Dear colleague,

For a two-electron ion of nuclear charge Z, such as your Si¹²⁺, the ground-state energy in hartree is

E = −Z² + (5/8)Z + E₂ + O(1/Z),   E₂ = E_S + E_D ≈ -0.15767.   (1)

The part E_S ≈ -0.11100 comes from single excitations and is the Z-independent term of the Hartree–Fock energy. The part E_D ≈ -0.04666 comes from double excitations. It equals the second-order Görling–Levy correlation energy E_c^GL2 of the hydrogenic 1s² density, and it is the limit of the correlation energy E_c as Z → ∞. I derive this for you twice: by perturbing the wavefunction at fixed nuclear potential, and by the constrained search of density functional theory, which starts at fixed density.

CONVENTIONS AND A SHARED TOOL

I use hartree atomic units and the nonrelativistic Hamiltonian with a point nucleus of infinite mass. The state is the singlet ground state, so its spatial wavefunction is real and symmetric. The substitution r → r/Z turns the Hamiltonian into Z²H_λ, where

H_λ = h(1) + h(2) + λ/r₁₂,   h = −½∇² − 1/r,   λ = 1/Z.   (2)

Thus E = Z²ε(λ), with ε the lowest eigenvalue of H_λ, and E₂ is the coefficient of λ² in ε. Lengths are scaled from here on.

The ground state of h is φ = exp(−r)/√π, with energy −½. That of H₀ is Ψ₀ = φ(r₁)φ(r₂), with energy −1 and density n₀ = 2φ². Brackets ⟨…⟩ without bars denote an average with weight Ψ₀²; for a function of one radius the weight is 4r² exp(−2r) dr. By the shell theorem, one 1s charge cloud produces the potential

v(r) = 1/r − (1 + 1/r) exp(−2r),   so that   ⟨1/r₁₂⟩ = ⟨v⟩ = 1 − 3/8 = 5/8.   (3)

The Kohn–Sham state of a two-electron density n is Φ = ½√[n(r₁)n(r₂)]. The correlation energy E_c[n] is the minimum of kinetic plus repulsion energy over wavefunctions with density n, minus the value of that sum in Φ. For the ion's own density it is therefore E minus the expectation value of the Hamiltonian in Φ. I define E_c^GL2[n] as the limit of E_c for the compressed density γ³n(γr) as γ → ∞.

Each route leads to a minimisation of the following type. For a function F of both positions, integration by parts gives

⟨FΨ₀|H₀ + 1|FΨ₀⟩ = ⟨K[F]⟩,   K[F] = ½(|∇₁F|² + |∇₂F|²).   (4)

For a perturbation W with ⟨W⟩ = 0, define

M[W] = minimum over F of ⟨K[F] + 2FW⟩.   (5)

The quadratic part is positive unless F is constant, and the minimiser solves (H₀ + 1)FΨ₀ = −WΨ₀. Expanding FΨ₀ in eigenstates of H₀ shows that M[W] is the second-order energy of W; this is Hylleraas's principle.

To evaluate it, take s = r₁ + r₂, t = r₁ − r₂ and u = r₁₂. For functions even in t, the volume element and the chain rule give

⟨G⟩ = 2∫∫∫ G u(s² − t²) exp(−2s) dt du ds,   over 0 ≤ t ≤ u ≤ s < ∞,

K[F] = F_s² + F_t² + F_u² + 2F_u[s(u² − t²)F_s + t(s² − u²)F_t]/[u(s² − t²)],

where the subscripts on F denote partial derivatives. My trial functions Fᵢ are the 112 products sᵃ(u/s)ᵐ(t/s)ᵇ with non-negative integer exponents, a ≤ 6, b even and m + b ≤ 6. The integrals needed, over the same region, have the form

∫∫∫ exp(−κs) s^p t^q u^l dt du ds = (p + q + l + 2)!/[κ^(p+q+l+3) (q + 1)(q + l + 2)].   (6)

With F = Σ xᵢFᵢ, the average in (5) becomes xᵀAx + 2dᵀx, where A is the matrix of the quadratic form ⟨K⟩ and dᵢ = ⟨FᵢW⟩. The constant function contributes to neither term and is dropped. The minimum over x is

−dᵀA⁻¹d ≥ M[W].   (7)

I call the left side the Ritz value. The decimals I quote for E₂ and E_D are rounded Ritz values.

FIRST ROUTE: PERTURBATION THEORY AT FIXED POTENTIAL

The level −1 of H₀ is isolated and nondegenerate, and 1/r₁₂ is bounded relative to H₀ by Hardy's inequality. By the Kato–Rellich theorem, ε(λ) is then analytic near λ = 0, and Rayleigh–Schrödinger theory gives its series. With (3),

ε = −1 + (5/8)λ + E₂λ² + O(λ³).

Multiplication by Z² gives the form (1). Label the eigenstates of h by α and β, with 0 for φ, and write Δ_α for the excitation energies. Sums include the continuum. Then

E₂ = −Σ |⟨αβ|1/r₁₂|00⟩|²/(Δ_α + Δ_β),   (8)

summed over all ordered pairs other than (0, 0). This is M[1/r₁₂ − 5/8], and (7) gives

E₂ ≈ -0.15767.

Now split (8). If β = 0, integration over the second electron turns the matrix element into ⟨α|v|0⟩. The terms with α = 0 contribute the same amount. The singles and the doubles are therefore

E_S = −2 Σ(α ≠ 0) |⟨α|v|0⟩|²/Δ_α,

E_D = −Σ(α ≠ 0, β ≠ 0) |⟨αβ|1/r₁₂|00⟩|²/(Δ_α + Δ_β).   (9)

To sum the singles, define a radial function f by fφ = −Σ(α ≠ 0) |α⟩⟨α|v|0⟩/Δ_α. It has ⟨f⟩ = 0 and obeys

(h + ½)fφ = −(v − 5/8)φ,   (10)

which in radial form reads

d/dr [r² exp(−2r) f′] = 2r² exp(−2r)(v − 5/8).

Integrating from the origin, where f is regular, gives

r f′ = P + Q exp(−2r),   P = 5r/8 − 3/8 − 3/(16r),   Q = r/2 + 3/4 + 3/(16r).

By the definition of f, E_S = 2⟨f(v − 5/8)⟩. The radial equation and one integration by parts turn this into

E_S = −⟨f′²⟩ = −4∫ [P² exp(−2r) + 2PQ exp(−4r) + Q² exp(−6r)] dr.

Integrate the three terms from a small radius δ to infinity. The pieces containing 1/δ, ln δ and Euler's constant cancel in the sum. As δ → 0, with the prefactor −4 included, the rational parts add to −13/432 and the logarithms to −(9/32)(2 ln 4 − ln 2 − ln 6). Hence

E_S = −13/432 − (9/32) ln(4/3) ≈ -0.11100,   (11)

and subtraction leaves E_D = E₂ − E_S ≈ -0.04666.

Next I identify E_S with the Hartree–Fock coefficient. The normalised, doubly occupied Hartree–Fock orbital χ is the lowest eigenfunction of h + λv_χ, where v_χ is the potential of the cloud χ². To first order v_χ may be replaced by v, and the correction to the orbital then obeys (10). So χ = φ(1 + λf) + O(λ²). The scaled Hartree–Fock energy ε_HF is stationary in χ, so its derivative is the expectation value of the repulsion:

dε_HF/dλ = ⟨χχ|1/r₁₂|χχ⟩ = 5/8 + 4λ⟨fv⟩ + O(λ²) = 5/8 + 2λE_S + O(λ²).

Integrating from ε_HF(0) = −1 and multiplying by Z² gives

E_HF = −Z² + (5/8)Z + E_S + O(1/Z),   E − E_HF = E_D + O(1/Z).   (12)

The density functional E_c refers to Φ instead of the Hartree–Fock state, so one more step is needed. The first-order correction to Ψ₀ is [f(r₁) + f(r₂)]Ψ₀ plus the double excitations. The latter are orthogonal to φ in each coordinate and drop out of the density at first order. The Kohn–Sham orbital √(n/2) and χ therefore agree through order λ. Since the Hartree–Fock energy is stationary, an orbital difference of order λ² changes it by O(λ⁴), which is O(1/Z²) after multiplication by Z². Consequently

E_c = E − E_HF + O(1/Z²) = E_D + O(1/Z).   (13)

Finally, for a nondegenerate Kohn–Sham ground state, the Görling–Levy formula expresses E_c^GL2 as two sums over Kohn–Sham orbitals. One is the doubles sum. The other is a singles sum whose matrix elements are those of the Fock exchange operator minus the local exchange potential. The Kohn–Sham potential of n₀ is −1/r, so the orbitals are those of h and the doubles sum is E_D of (9). The Fock exchange operator acting on φ gives −vφ. The local exchange potential of a two-electron singlet is minus half the Hartree potential 2v, and so it also gives −vφ. The singles sum vanishes, and E_c^GL2[n₀] = E_D.

SECOND ROUTE: CONSTRAINED SEARCH, THEN RELAXATION OF THE DENSITY

I start again from (2) and use none of (8) to (13). Levy's constrained search minimises first over wavefunctions of a given density and then over densities:

ε(λ) = minimum over n of (T_s[n] − ∫(n/r) d³r + λU[n]/2 + C_λ[n]).   (14)

Here T_s = ½∫|∇√n|² d³r is the kinetic energy of Φ, and U is the Hartree energy of n. Each electron in Φ has density n/2, so the repulsion in Φ is U/2. With T the kinetic energy operator, C_λ[n] is the minimum of the expectation value of T + λ/r₁₂ at density n, minus its value in Φ.

Compressing a wavefunction by a factor Z multiplies its kinetic energy by Z² and its repulsion by Z. Therefore

E_c[Z³n(Zr)] = Z²C_λ[n]   with λ = 1/Z,   (15)

and E_c^GL2[n] is the limit of C_λ[n]/λ² as λ → 0.

The first step is to find this limit at n₀, for which Φ = Ψ₀. Write the constrained minimiser as Ψ = Ψ₀(1 + λF) + O(λ²). Let F̄(r₁) be the average of F over the second electron with weight φ². The density stays n₀ at first order if and only if F̄ = 0.

Since Ψ and Ψ₀ have the same density, they have the same nuclear attraction. Their kinetic energies thus differ by ⟨Ψ|H₀ + 1|Ψ⟩, which by (4) is λ²⟨K[F]⟩ at leading order. Their expectation values of λ/r₁₂ differ by 2λ²⟨F/r₁₂⟩ at the same order. Hence

E_c^GL2[n₀] = minimum over F with F̄ = 0 of ⟨K[F] + 2F/r₁₂⟩.   (16)

To remove the constraint, introduce

W_c = 1/r₁₂ − v(r₁) − v(r₂) + 5/8.

When F̄ = 0, the added terms average to zero against F, so W_c can replace 1/r₁₂ in (16). By (3), the average of W_c over the second electron is v(r₁) − v(r₁) − 5/8 + 5/8 = 0. Now take the unconstrained minimiser, which solves (H₀ + 1)FΨ₀ = −W_cΨ₀, and project this equation on φ(r₂). The result is (h + ½)F̄φ = 0. So F̄ is a constant, and the free additive constant in F sets it to zero. The unconstrained minimiser thus satisfies the constraint, and

E_c^GL2[n₀] = M[W_c].   (17)

The state W_cΨ₀ has no component with either electron in φ. Its components with both electrons excited are those of Ψ₀/r₁₂. Therefore M[W_c] is the double-excitation part of the second-order energy, which is E_D.

Its value follows from (7) with the source W_c. Inserting r₁ = (s + t)/2 and r₂ = (s − t)/2 in (3), and expanding the resulting cosh t and sinh t, gives

(s² − t²)[v(r₁) + v(r₂)] = 4s − exp(−s) Σ(j ≥ 0) (2s² + 4s + 12j − 8j²) t^(2j)/(2j)!.

Each term is integrated by (6). Keeping 30 terms, I obtain directly

E_c^GL2[n₀] ≈ -0.04666.

The second step lets the density relax. Put √(n/2) = Nφ(1 + λg), with ⟨g⟩ = 0, so that the normalising factor is N = 1 + O(λ²). Up to errors of order λ³, the terms of (14) become

T_s − ∫(n/r) d³r = −1 + λ²⟨|∇g|²⟩,

λU/2 = (5/8)λ + 4λ²⟨g(v − 5/8)⟩,

C_λ[n] = λ²E_c^GL2[n₀].

The first line is the one-electron form of (4), counted twice. The second follows because each of the two clouds changes by 2λgφ². The third rests on the premise that C_λ[n]/λ² varies smoothly with λ and n, so that a density change of order λ affects C_λ at order λ³. Adding the lines gives the form (1), with

E₂ = (minimum over g of B[g]) + E_c^GL2[n₀],   B[g] = ⟨|∇g|² + 4g(v − 5/8)⟩.   (18)

The third line and (15) also give E_c = E_c^GL2[n₀] + O(1/Z) for the ion's own density. Without C_λ, the functional in (14) is the energy of one doubly occupied orbital, whose minimum is the Hartree–Fock energy. So the minimum of B is the Hartree–Fock coefficient. At first order g changes one orbital factor of Ψ₀ at a time, so this minimum is the singles part E_S.

A nonspherical part of g raises the gradient term and leaves the linear term unchanged, so I take g spherical. A constant added to g does not change B. I can therefore expand g in associated Laguerre polynomials,

g = Σ(k ≥ 1) y_k L_k⁽¹⁾(2r).

The derivative of the k-th polynomial with respect to r is −2L_(k−1)⁽²⁾(2r). These derivatives form a complete orthogonal set for the weight 4r² exp(−2r), with mean squares 2k(k + 1). Thus B is diagonal:

B = Σ [2k(k + 1)y_k² + 4σ_k y_k],   σ_k = ⟨(v − 5/8)L_k⁽¹⁾(2r)⟩.

The generating function of the polynomials is exp[−2rz/(1 − z)]/(1 − z)². Averaging it against v − 5/8 gives

Σ σ_k zᵏ = 1 − (5/8)(1 − z) − 2/(2 − z)² + 1/(2 − z)³.

Reading off the powers of z, σ_k = (k + 1)(k − 6)/2^(k+4) for k ≥ 2. For k = 1 the coefficient is 5/16, which is minus the value of that formula and so has the same square. The minimum lies at y_k = −σ_k/[k(k + 1)] and equals

−Σ 2σ_k²/[k(k + 1)] = −(1/128) Σ(k ≥ 1) (k² − 11k + 24 + 36/k)/4ᵏ.

The sums of k², k, 1 and 1/k against 1/4ᵏ are 20/27, 4/9, 1/3 and ln(4/3). Therefore

E_S = −(1/128)[104/27 + 36 ln(4/3)] = −13/432 − (9/32) ln(4/3).

With only four Laguerre terms, the slope g′ of the minimiser already follows the closed form f′ of the first route closely over the radii plotted, whereas one term gives a constant and two give a straight line. The two routes thus find the same first-order correction to the orbital, which does not depend on Z. The slope f′ is positive, so the repulsion moves charge outward from the hydrogenic cloud.

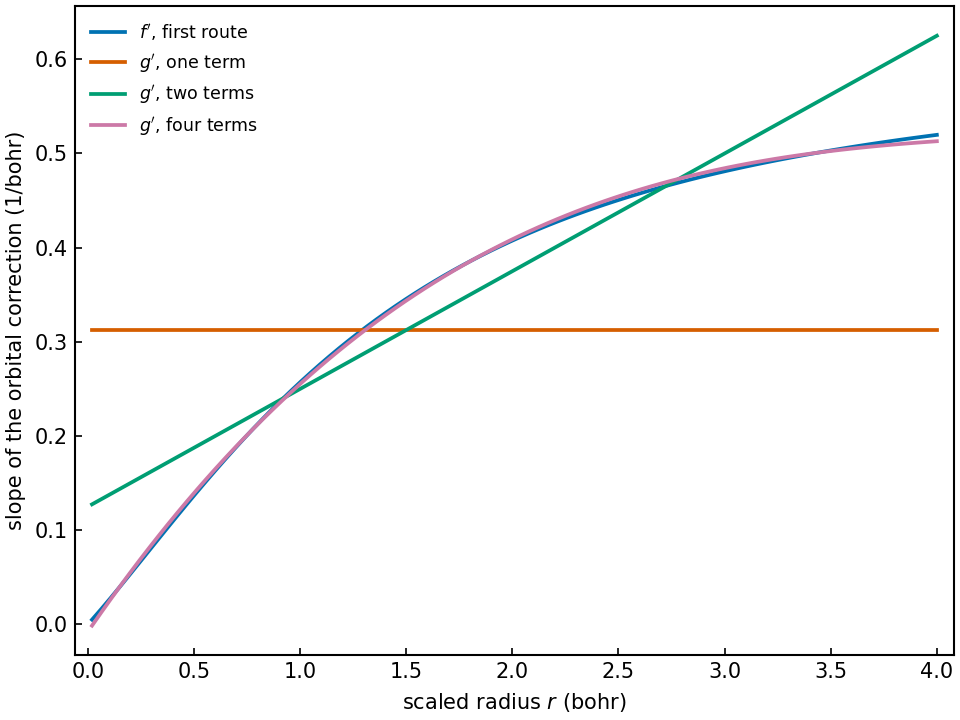

Equation (18) now gives E₂ ≈ -0.15767. The closed form for E_S is the same as on the first route, and the two unrounded values of E₂ differ by 1 × 10⁻⁷ hartree.

THE NUMBERS FOR Si¹²⁺

For Z = 14, the three terms of (1) are −196, 8.75 and -0.15767 hartree, and their sum is -187.40767 hartree. The Hartree–Fock energy through the same order is -187.36100 hartree. The difference is the limiting correlation energy, −1.27 eV.

Removing one electron leaves a hydrogenic ion of energy −Z²/2. Through this order the ionisation energy of the model (2) is therefore Z²/2 − (5/8)Z − E₂ in hartree, or 2432.9 eV.

For a comparison that uses no expansion in λ, I diagonalise H_λ at λ = 1/Z in the space of the functions FᵢΨ₀, with the constant included. This gives the variational energy -187.40705 hartree, which lies 6.2 × 10⁻⁴ hartree above the truncated series.

WHAT EACH ROUTE ASSUMES

Both routes assume the Hamiltonian (2), a two-electron singlet, and large Z at fixed electron number. Both use the nondegenerate ground state of H₀ and its excitation gap of 3/8, which keeps the second-order energies finite. Both obtain E_S in closed form. They share the trial space of (7), applied to different sources: the first route computes E₂ and subtracts E_S, while the second computes E_D and adds E_S. Their unrounded Ritz values are upper bounds, so their agreement checks the decomposition without supplying a lower bound.

The first route has the existence of the series for ε from the Kato–Rellich theorem, and it uses the completeness of the bound and continuum states of h. It does not determine the radius of convergence, so summing the series at your Z presupposes that 1/Z lies within that radius. It assumes that χ and √(n/2) can be expanded in λ about φ, with corrections of finite kinetic energy. It takes the Görling–Levy formula as a known theorem. Its proof that E_c tends to E_D involves the densities of the ions themselves and no property of the functional at other densities.

The second route obtains E_c^GL2 from its definition, without the Görling–Levy formula. It uses the explicit forms of T_s and of the repulsion U/2, which hold because one orbital is doubly occupied. It assumes that the constrained minimiser can be expanded in λ, and that a first-order correction with F̄ = 0 can be completed at higher orders so as to keep the density fixed. It also assumes that C_λ[n]/λ² is smooth in λ and n near λ = 0 and n = n₀. This last premise allows the ion's scaled density to be replaced by the hydrogenic one in the correlation term, and so makes E_c^GL2[n₀] the limit of E_c as Z → ∞.